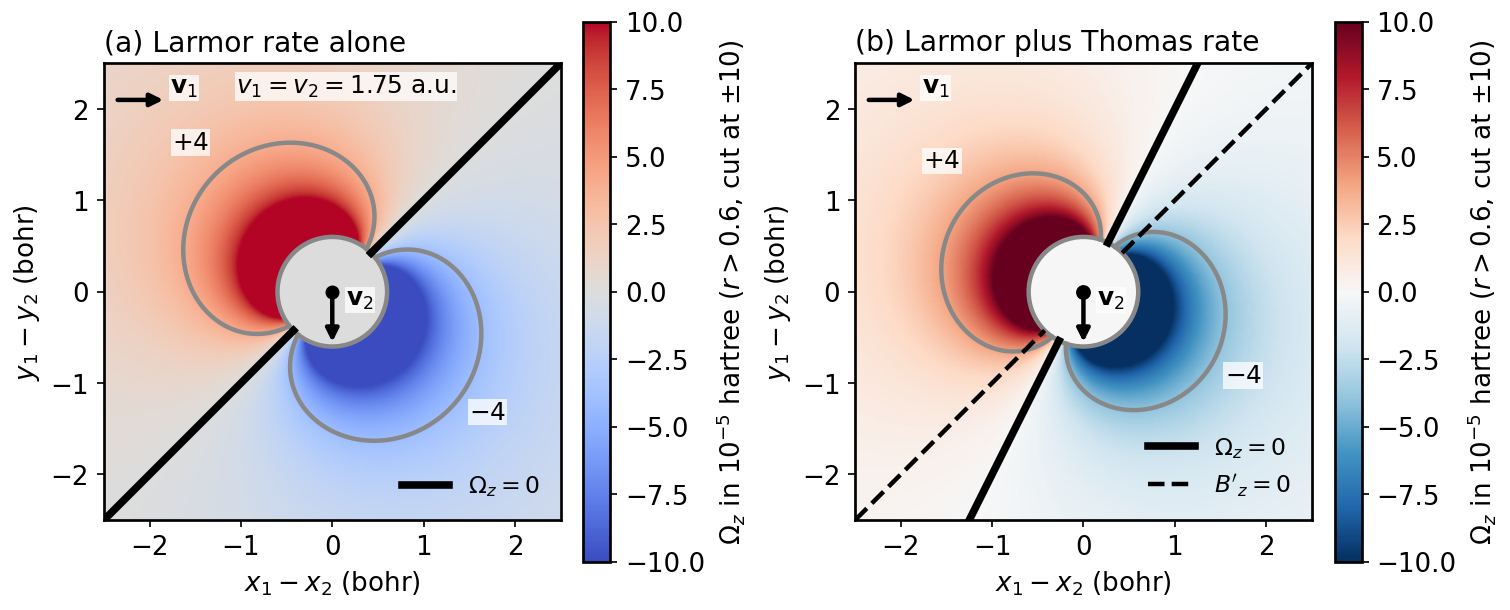

Can a spin precess where it feels no magnetic field? Follow the dashed line in panel (b). It marks the positions of electron 1, relative to electron 2 at the origin, at which the magnetic field $B'_z$ in electron 1's own rest frame is zero. Yet the map is pale blue along its upper half and pale red along its lower half, so the spin of electron 1 is turning there.

The maps show the instantaneous precession rate $\Omega_z$ for two classical point electrons with the velocities drawn, to leading order in $1/c^2$ and with gyromagnetic factor $g=2$. The central disc is merely left out.

Panel (a) contains only the magnetic torque. The field behind it depends on the relative velocity $\mathbf v_1-\mathbf v_2$, so both motions count equally. To see what panel (b) changes, compare the $+4$ contours along two directions.

- **Straight left of the origin.** Here the separation is parallel to $\mathbf v_1$, so only the partner's motion contributes. The contour lies at about 1.5 bohr in both panels: nothing has changed.
- **Straight up from the origin.** Here the separation is parallel to $\mathbf v_2$, so only electron 1's own motion contributes. The contour shrinks from about 1.5 to 1.1 bohr. Along a fixed direction the rate falls as $1/r^2$, so the strength of this contribution has dropped by a factor $(1.5/1.1)^2\approx1.9$, which is 2 within reading accuracy.

The missing part is **Thomas precession**. Electron 1 is pushed away from electron 2. When this acceleration $\mathbf a_1$ has a component sideways to $\mathbf v_1$, the electron's successive rest frames are rotated relative to the laboratory, and the spin is carried round with them. No torque is needed. The rate is

$$\boldsymbol\omega_{\rm T}=\frac{\mathbf a_1\times\mathbf v_1}{2c^2}.$$

It contains electron 1's velocity but not its partner's. To the left of the origin $\mathbf a_1$ is parallel to $\mathbf v_1$, and the effect vanishes, as the unmoved contour shows.

On the dashed line Thomas precession acts alone. At the point $(1,1)$ bohr, $r^3=2^{3/2}\approx2.83$ and $a_{1,y}=1/r^3\approx0.354$ in atomic units. With $v_1=1.75$ and $c=137$,

$$\omega_{{\rm T},z}=-\frac{0.354\times1.75}{2\times137^2}\approx-1.65\times10^{-5}\ \text{hartree},$$

which is the pale blue seen there.

The solid line, where the total rate vanishes, now has a direct reading. With these perpendicular velocities of equal size, its slope is the weight of the partner's motion divided by the weight of the electron's own. It steepens from $2/2=1$ to $2/1=2$. For general $g$ the weights are $g$ and $g-1$: Thomas precession subtracts one unit, and this amounts to a halving only because $g=2$.